\section*{Changing the trial state, the repulsion and the projection time in a CuO$_2$ cell}

\subsection*{The condition}

Auxiliary-field projection writes $e^{-\Delta\tau H}=\sum_x p(x)B(x)$ for $\Delta\tau\to0$, with real one-body propagators $B(x)$. Each walker is a determinant $|\phi\rangle$ that moves along a continuous path in this limit. Let $\Psi_0$ be the non-degenerate ground state, with energy $E_0$, and let the walk start at $\langle\Psi_0|\phi\rangle>0$.

Suppose a path reaches $\langle\Psi_0|\phi\rangle=0$. Averaged over all later fields, its descendants after a time $s$ satisfy
\begin{equation}
\langle\Psi_0|e^{-s(H-E_0)}|\phi\rangle=\langle\Psi_0|\phi\rangle=0 .
\end{equation}
They add nothing to the ground-state component, so the path can be stopped there. The constraint $\langle\Psi_T|\phi\rangle>0$ stops paths at the node of a trial state instead. It is therefore exact for $\Psi_T=\Psi_0$. For any $\Psi_T$ it makes every term of the denominator $\sum_i w_i\langle\Psi_T|\phi_i\rangle$ positive (weights $w_i>0$), so these terms cannot cancel as the projection gets longer.

For another trial state, take all states real and normalised and set $S=\langle\Psi_T|\Psi_0\rangle$. A walker stopped at $\langle\Psi_T|\phi\rangle=0$ takes away the amplitude $\langle\Psi_0|\phi\rangle=\langle\Psi_0-S\Psi_T|\phi\rangle$, and the Cauchy--Schwarz inequality gives
\begin{equation}
|\langle\Psi_0|\phi\rangle|\le \ell,\qquad \ell=\sqrt{1-S^2}.
\end{equation}
This ceiling $\ell$ on the loss per stopped walker is the quantity to predict.

\subsection*{The cell}

Take one CuO$_2$ cell of the three-band model with one spin-up and one spin-down hole. Energies are hole energies, measured from the Cu $d$ level. Orbital phases are chosen so that all hopping elements are negative. The assumed parameters are $t_{pd}=$ 1 eV, $t_{pp}=$ 0.5 eV, $\Delta=$ 4 eV and $U_d=$ 8 eV, with no repulsion on oxygen.

The combination $P=(p_x+p_y)/\sqrt2$ has energy $D=\Delta-t_{pp}$ and couples to $d$ by $-T$, where $T=\sqrt2\,t_{pd}$. The other oxygen combination decouples, and the walkers start without it. In the order $dd,dP,Pd,PP$ (up, down), the ground state is proportional to
\begin{equation}
\left(\frac{\sqrt2\,T}{U_d-E_0},\ \frac1{\sqrt2},\ \frac1{\sqrt2},\ \frac{\sqrt2\,T}{2D-E_0}\right).
\end{equation}

The unrestricted Hartree--Fock (UHF) trial state is a product $u\otimes v$. Let $x$ and $y$ be the $d$ weights of the up and down orbitals. Minimising the energy over each orbital gives
\begin{equation}
x=f(y),\quad y=f(x),\quad f(z)=\frac12\left[1+\frac{D-U_dz}{\sqrt{(D-U_dz)^2+4T^2}}\right].
\end{equation}
The solution with unequal weights, $x=$ 0.829 and $y=$ 0.129, lies below the one with $x=y$. It gives $S=$ 0.860 and $\ell=$ 0.510. A determinant on the trial node with the down orbital orthogonal to $v$ can lose as much as 0.460, so the constraint is not exact for every walk.

\subsection*{Change 1: project for longer}

\textbf{Predict.} A walker has been stopped at the UHF node. Does the lost ground-state amplitude fade if the projection continues?

\textbf{Reason.} No. The first equation holds with a non-zero overlap too: in units of $e^{-sE_0}$ the amplitude stays at $\langle\Psi_0|\phi\rangle$. The effect is zero: waiting does not restore the lost amplitude.

\subsection*{Change 2: restore the spin symmetry of the trial state}

\textbf{Predict.} Replace $u\otimes v$ by the normalised sum of $u\otimes v$ and $v\otimes u$. Does $\ell$ rise or fall?

\textbf{Reason.} $\Psi_0$ is symmetric under exchange of the two spatial orbitals, so both terms have overlap $S$ with it. With $q=\langle u|v\rangle$, the norm gives
\begin{equation}
S'=S\sqrt{\frac{2}{1+q^2}} .
\end{equation}
Since $q^2<1$, the overlap grows and $\ell$ must fall.

\textbf{Calculate.} Here $q=$ 0.713, so $S'=$ 0.990 and $\ell$ drops from 0.510 to 0.140.

\subsection*{Change 3: weaken the repulsion}

\textbf{Predict.} Lower $U_d$ to 1 eV and use the new UHF state. Then halve $U_d$ again. Does the second step halve $\ell$?

\textbf{Reason.} The slope obeys $|f'|\le U_d/(4T)$. For $U_d<4T$ the map $f$ is a contraction, which leaves the single solution $x=y$. The triplet part of the trial state disappears, so one source of error goes at once.

Both holes now occupy the same orbital $b$; let $a$ be the orthogonal one. The mean-field gap is $W=\sqrt{(D-U_dx)^2+4T^2}$. Single excitations vanish to first order because the Hartree--Fock energy is stationary. The double excitation has matrix element $U_dx(1-x)=U_dT^2/W^2$ and energy cost $2W$, hence
\begin{equation}
\ell\simeq\frac{U_dT^2}{2W^3}.
\end{equation}
Halving $U_d$ halves the numerator and also widens $W$. The loss ceiling should fall by more than half.

\textbf{Calculate.} It falls from 0.0162 to 0.00668, a factor of 0.411; the estimate predicts 0.403.

Change 3, weakening the repulsion, is plotted as the loss ceiling $\ell$ against $U_d$, with $t_{pd}=$ 1 eV, $t_{pp}=$ 0.5 eV and $\Delta=$ 4 eV held fixed. Both curves bend upwards from zero, so halving $U_d$ more than halves $\ell$. The estimate stays close to the calculated ceiling and slightly above it.

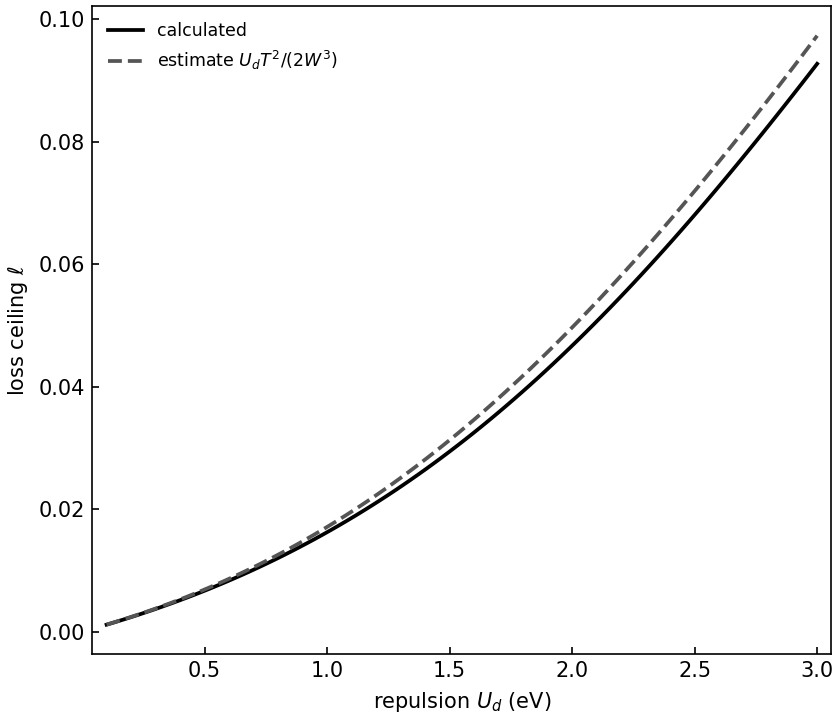

\subsection*{Change 4: shift the oxygen levels}

\textbf{Predict.} Keep $U_d=$ 1 eV. First raise $\Delta$ to 5 eV. Then return to the old $\Delta$ and raise $t_{pp}$ to 1 eV. What are the two signs?

\textbf{Reason.} Both changes act through $D=\Delta-t_{pp}$. A larger $\Delta$ widens $W$ and lowers $\ell$; a larger $t_{pp}$ does the opposite.

\textbf{Calculate.}

\begin{center}
\begin{tabular}{lcc}
\hline
Condition & Estimate of $\ell$ & Calculated $\ell$\\
\hline
$U_d=$ 1 eV & 0.0171 & 0.0162\\
$U_d=$ 0.5 eV & 0.00689 & 0.00668\\
$U_d=$ 1 eV, $\Delta=$ 5 eV & 0.0104 & 0.00978\\
$U_d=$ 1 eV, $t_{pp}=$ 1 eV & 0.0218 & 0.0209\\
\hline
\end{tabular}
\end{center}

The signs are as predicted, and each estimate agrees with the calculation to within a tenth.

\subsection*{Change 5: reverse an admixture}

\textbf{Predict.} Return to $U_d=$ 8 eV and the UHF trial state. Let the kept population be $\Psi_0+\eta\chi$, where $\chi=(dP-Pd)/\sqrt2$ is the triplet, an eigenstate of energy $D$. Can the mixed energy fall below $E_0$?

\textbf{Reason.} With $r=\langle\Psi_T|\chi\rangle$,
\begin{equation}
\frac{\langle\Psi_T|H|\Psi_0+\eta\chi\rangle}{\langle\Psi_T|\Psi_0+\eta\chi\rangle}-E_0
=\frac{\eta r(D-E_0)}{S+\eta r}.
\end{equation}
For small $\eta$ the shift is linear and changes sign with $\eta$. The mixed energy is therefore no upper bound in general.

\textbf{Calculate.} An assumed $\eta=$ 0.1 shifts it by 0.0803 eV; the opposite $\eta$ shifts it by −0.0901 eV. The symmetrised trial state of Change 2 has $r=0$, which removes both shifts.

\subsection*{Change 6: start with positive walkers}

\textbf{Predict.} Keep the imperfect UHF state, but start every walker with positive $d$ and $P$ coefficients in both orbitals. What is the constraint error?

\textbf{Reason.} It is zero. The hopping elements are negative, so $e^{-\Delta\tau K}$, with $K$ the one-body matrix, has positive entries. The discrete spin decomposition of the repulsion multiplies the $d$ coefficients by positive factors. Since $u$ and $v$ are positive as well, no walker reaches the trial node. Thus $\Psi_T=\Psi_0$ is sufficient for exactness, but not necessary.

\subsection*{Change 7: go to finite temperature}

\textbf{Predict.} Let $\beta=L\Delta\tau$ and include the chemical potential in $H$. Which quantity replaces the overlap with $\Psi_0$?

\textbf{Reason.} Once the first $l$ fields are fixed, the sum over all later fields is
\begin{equation}
\mathcal P_l=\mathrm{Tr}\left[e^{-(L-l)\Delta\tau H}B_l\cdots B_1\right].
\end{equation}
If $\mathcal P_l=0$, all completions of the path sum to zero, so requiring $\mathcal P_l>0$ for every $l$ is exact as $\Delta\tau\to0$. Replacing $e^{-\Delta\tau H}$ by a one-body trial propagator with matrix $B_T$ turns the trace into a determinant:
\begin{equation}
\det\left(1+B_T^{\,L-l}B_l\cdots B_1\right)>0,\qquad l=0,\dots,L,
\end{equation}
where the $B_i$ now denote one-body matrices. With $U_d=0$ the choice $B_T=e^{-\Delta\tau K}$ reproduces the full propagator, and the constraint error vanishes. With $U_d>0$ the one-body propagator differs from $e^{-\Delta\tau H}$, and this guarantee of exactness is lost.